# Appendix: Compression limit of gas trapped in a template cavity

## Statement and conventions

A template cavity faces a liquid resist. The resist closes the mouth and seals gas inside at absolute pressure $p_0$. It then advances into the cavity until the compressed gas stops it. The cavity has a straight round wall of diameter $d=2a$ and a closed end. At rest, the unfilled depth fraction is

$$
f=\frac{p_0}{p_r+\dfrac{4\gamma\cos\theta}{d}} .
$$

Here $p_r$ is the absolute pressure in the resist at the meniscus, $\gamma$ is the surface tension of the resist against the gas, and $\theta$ is the contact angle on the wall, measured through the resist, with $0<\theta<\pi/2$.

Depth means volume divided by the cross-section $\pi a^2$. The whole cavity has volume $V_0$ and depth $H=V_0/(\pi a^2)$. Gas of volume $V$ has depth $V/(\pi a^2)$, so that

$$
f=\frac{V/(\pi a^2)}{H}=\frac{V}{V_0}.
$$

With a flat end, $H$ is the ordinary depth of the hole. With a domed end, as in a microlens cavity, $H$ is the depth of the flat-ended hole of equal diameter and equal volume. At the moment of sealing the gas fills the whole volume $V_0$.

The template lies above the resist, and "up" points into the cavity. Both derivations use the following geometry at rest. The meniscus meets the straight wall along a horizontal circle, the contact line. The gas consists of three parts:

- the volume under the closed end, with depth $h_e$;
- a cylindrical column of length $z$ between the base of the closed end and the contact line;
- the volume between the plane of the contact line and the meniscus below it, with depth $m$.

Therefore

$$
V=\pi a^2\,(z+m+h_e). \tag{1}
$$

## First derivation: balance of forces and the gas law

**Force on the meniscus.** Take the part of the meniscus inside a radius $r$ from the axis. The gas, at pressure $p_g$, pushes it down, and the resist pushes it up. Both pressures are uniform, so the net downward force is the pressure difference times the projected area, $(p_g-p_r)\pi r^2$. The rest of the meniscus pulls on the rim with force $\gamma$ per unit length along the surface. If the surface rises outward at an angle $\psi(r)$ to the horizontal, the upward part of this pull is $2\pi r\gamma\sin\psi$. The meniscus has no weight, so

$$
(p_g-p_r)\,\pi r^2=2\pi r\,\gamma\sin\psi
\quad\Longrightarrow\quad
\sin\psi=\frac{(p_g-p_r)\,r}{2\gamma}. \tag{2}
$$

**Condition at the wall.** The wall is vertical. A surface that meets it at the angle $\theta$, measured through the resist, is inclined to the horizontal by $\psi(a)=\pi/2-\theta$. Hence $\sin\psi(a)=\cos\theta$, and equation (2) at $r=a$ gives

$$
p_g=p_r+\frac{2\gamma\cos\theta}{a}=p_r+\frac{4\gamma\cos\theta}{d}. \tag{3}
$$

The sign follows from the geometry. Since $\theta<\pi/2$, the resist stands higher at the wall than on the axis, the rim pulls the meniscus up into the cavity, and the gas needs a pressure above $p_r$ to hold it.

**Gas law.** The gas is ideal, its amount is fixed, and its temperature at rest equals that at sealing. Its product of pressure and volume is therefore the same in both states:

$$
p_g V=p_0V_0 .
$$

Division by $p_gV_0$ and insertion of equation (3) give

$$
f=\frac{V}{V_0}=\frac{p_0}{p_g}=\frac{p_0}{p_r+4\gamma\cos\theta/d},
$$

which is the stated result.

**Shape of the meniscus.** The position of the contact line also requires $m$. By equations (2) and (3), $\sin\psi=r/R_c$ with $R_c=a/\cos\theta$. The height $y$ above the lowest point obeys $dy/dr=\tan\psi$, so

$$
y(r)=R_c-\sqrt{R_c^2-r^2}.
$$

This is a spherical cap. Its height at the wall is

$$
s=y(a)=R_c(1-\sin\theta)=\frac{a\cos\theta}{1+\sin\theta}. \tag{4}
$$

At height $y$ the cap has a squared radius $2R_cy-y^2$. The gas volume inside it is

$$
\int_0^s\pi(2R_cy-y^2)\,dy=\pi\left(R_cs^2-\frac{s^3}{3}\right).
$$

The rim lies at $r=a$, so $a^2=2R_cs-s^2$ and $R_cs=(a^2+s^2)/2$. The volume becomes $\pi s(3a^2+s^2)/6$, and division by $\pi a^2$ gives

$$
m=\frac{s}{2}+\frac{s^3}{6a^2}. \tag{5}
$$

## Second derivation: minimum of the free energy

This route uses neither a balance of forces on the meniscus nor the pressure of the compressed gas. It writes the free energy of every trial state and finds the state of lowest energy.

**Gas.** For $N$ molecules of an ideal gas at temperature $T$, the Helmholtz energy depends on volume as $F=-Nk_BT\ln V+\text{const}$. The pressure at sealing is $p_0=-\partial F/\partial V$ at $V=V_0$, which gives $Nk_BT=p_0V_0$. Relative to the sealed state,

$$
F(V)-F(V_0)=-p_0V_0\ln\frac{V}{V_0}.
$$

**Resist.** The resist is incompressible and connected to a reservoir at pressure $p_r$. A gas volume $V$ keeps an equal volume of resist out of the cavity and in the reservoir. This contributes $p_rV$, up to a constant.

**Interfaces.** Let the meniscus have area $A_m$. Let the wall have energy $\gamma_{sg}$ per area where it is dry and $\gamma_{sl}$ where it is wetted. Since the total wall area is fixed, its energy is $(\gamma_{sg}-\gamma_{sl})$ times the dry area, plus a constant. Young's relation, $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$, defines $\theta$ in this route. The closed end stays dry and adds a constant. The dry part of the straight wall has area $2\pi az$.

The sum is, up to a constant,

$$
\Phi=-p_0V_0\ln\frac{V}{V_0}+p_rV+\gamma A_m+2\pi a\,\gamma\cos\theta\;z .
$$

**Separation.** Equation (1) gives $z=V/(\pi a^2)-m-h_e$. After substitution,

$$
\Phi=\underbrace{-p_0V_0\ln\frac{V}{V_0}+\left(p_r+\frac{2\gamma\cos\theta}{a}\right)V}_{\Phi_1(V)}
+\underbrace{\gamma A_m-2\pi a\,\gamma\cos\theta\;m}_{\Phi_2(\text{shape})}+\text{const}. \tag{6}
$$

The first part depends on the gas volume alone. The second depends on the shape of the meniscus alone, because a rigid shift along the axis changes neither $A_m$ nor $m$. The two parts can be minimised separately, and the minimum over $V$ needs no knowledge of the shape.

**Minimum over the volume.** The derivatives are

$$
\frac{d\Phi_1}{dV}=-\frac{p_0V_0}{V}+p_r+\frac{2\gamma\cos\theta}{a},
\qquad
\frac{d^2\Phi_1}{dV^2}=\frac{p_0V_0}{V^2}>0 .
$$

The second derivative is positive for every $V$, so the single zero of the first derivative is the minimum. It lies at

$$
\frac{V}{V_0}=\frac{p_0}{p_r+2\gamma\cos\theta/a}=\frac{p_0}{p_r+4\gamma\cos\theta/d}=f .
$$

This is again the stated result.

**Minimum over the shape.** Take spherical caps of height $s$ as trial shapes. A cap with rim radius $a$ has area $A_m=2\pi R_cs=\pi(a^2+s^2)$, and its mean depth is given by equation (5). Then

$$
\frac{d\Phi_2}{ds}=\pi\gamma\left[2s-\cos\theta\left(a+\frac{s^2}{a}\right)\right].
$$

This vanishes when $2as/(a^2+s^2)=\cos\theta$. The left side equals $a/R_c$, the sine of the inclination at the rim, so the cap meets the wall at the angle $\theta$. The two roots are

$$
s_-=\frac{a\cos\theta}{1+\sin\theta},\qquad s_+=\frac{a(1+\sin\theta)}{\cos\theta}.
$$

The second derivative is $2\pi\gamma(1-s\cos\theta/a)$. It equals $+2\pi\gamma\sin\theta$ at $s_-$ and $-2\pi\gamma\sin\theta$ at $s_+$. The minimum is therefore $s_-$, in agreement with equation (4). Since $\Phi$ has no term that couples $V$ and $s$, the state is stable against joint changes of both.

## A microlens cavity of 5 µm diameter

Consider a cavity of diameter 5 µm under an absolute resist pressure of 2 bar. The model cavity has a straight round collar of assumed length 4 µm, closed by a spherical dome of assumed height 1 µm. Further assumed values are a sealing pressure of 1 bar, a surface tension of 0.03 N/m and a contact angle of 30°. The results below belong to this model.

The dome is a spherical cap with rim radius $a$, so equation (5), with the dome height in place of $s$, gives its depth $h_e$. The total depth $H$ is the collar length plus $h_e$.

| Quantity | Value |
|---|---|
| Capillary term $4\gamma\cos\theta/d$ | 0.208 bar |
| Gas pressure at rest $p_g$ | 2.21 bar |
| Unfilled depth fraction $f$ | 0.453 |
| Same fraction with $\gamma=0$ | 0.500 |
| Total depth $H$ | 4.53 µm |
| Unfilled depth $fH$ | 2.05 µm |
| Meniscus height $s$ | 1.44 µm |
| Column length $z=fH-m-h_e$ | 0.722 µm |

The assumed geometry must agree with the answer. The contact line lies on the straight wall if $z>0$, and the whole meniscus lies inside the collar if $z+s$ is less than the collar length. Both conditions hold here. With the other inputs fixed, they confine the sealing pressure to the interval

$$
p_g\,\frac{m+h_e}{H}<p_0<p_g\,\frac{b-s+m+h_e}{H},
$$

where $b$ is the collar length. For this cavity the interval runs from 0.648 bar to 1.89 bar. Below it the contact line would reach the dome, where the wall is no longer vertical and equation (3) loses its premise.

Solving the result for the resist pressure gives

$$
p_r=\frac{p_0}{f}-\frac{4\gamma\cos\theta}{d}.
$$

An unfilled fraction of 0.4 thus requires 2.29 bar absolute, and the contact line still lies on the collar. As long as the contact line stays on the straight wall, a finite resist pressure leaves a nonzero gas volume, because $f>0$ whenever $p_0>0$.

The unfilled fraction falls as the resist pressure rises, and surface tension lowers it further, most strongly at low resist pressure. The curves show $f$ against $p_r$ for the cavity of diameter 5 µm with $p_0$ fixed at 1 bar, one for $\gamma=$ 0.03 N/m and $\theta=$ 30°, the other for $\gamma=0$. The horizontal line marks the required fraction of 0.4, which is reached at a lower resist pressure when surface tension acts.

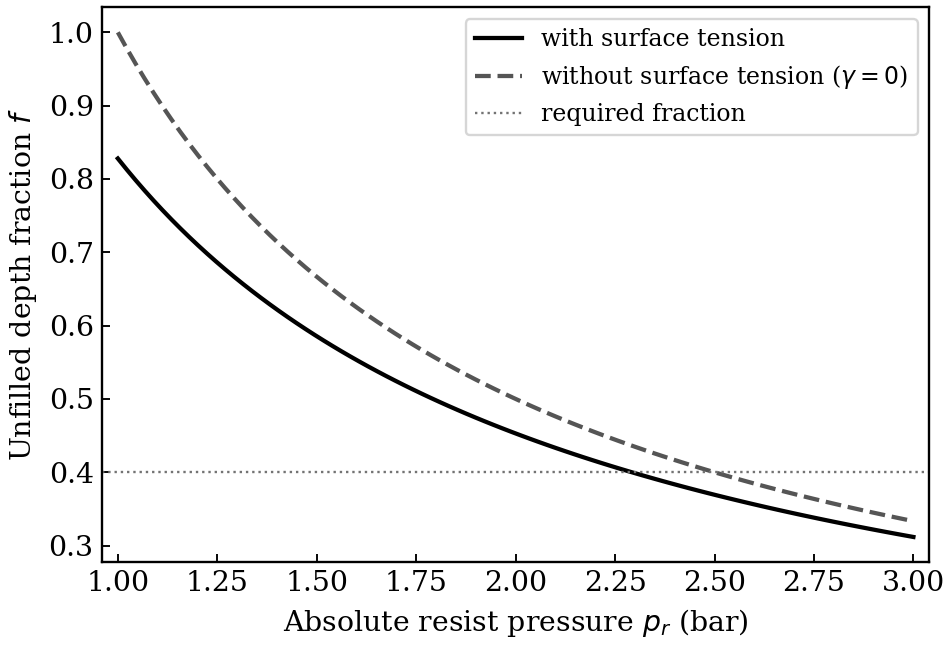

## What each route assumes

**Both routes** assume that:

- the gas is ideal, contains no resist vapour, and neither dissolves in the resist nor escapes through the template;
- the gas has the same temperature at rest as at sealing;
- the gas fills the volume $V_0$ at the pressure $p_0$ when the mouth closes;
- the template is rigid, and the resist is liquid and at rest;
- gravity is left out, so each fluid has one uniform pressure;
- the surface tension is constant, and the contact line lies on the straight round wall.

**The balance of forces** further assumes a meniscus that is symmetric about the axis and meets the wall at a known angle $\theta$. It does not ask what sets this angle. If the wall holds the contact line at rest at some other angle below $\pi/2$, equation (3) remains valid with that angle in place of $\theta$. This route finds the equilibrium but does not test its stability.

**The minimum of the free energy** further assumes an incompressible resist joined to a reservoir at constant $p_r$, fixed interfacial energies that obey Young's relation, and a contact line that moves freely along the wall. A contact line held at another angle is not at the minimum of $\Phi$, so this route does not describe it. The result for $f$ needs no assumption about the shape of the meniscus, since equation (6) separates for any shape that can be shifted rigidly. Spherical caps enter through the calculation of $s$ and $m$, and the stability shown for the shape is stability within that family.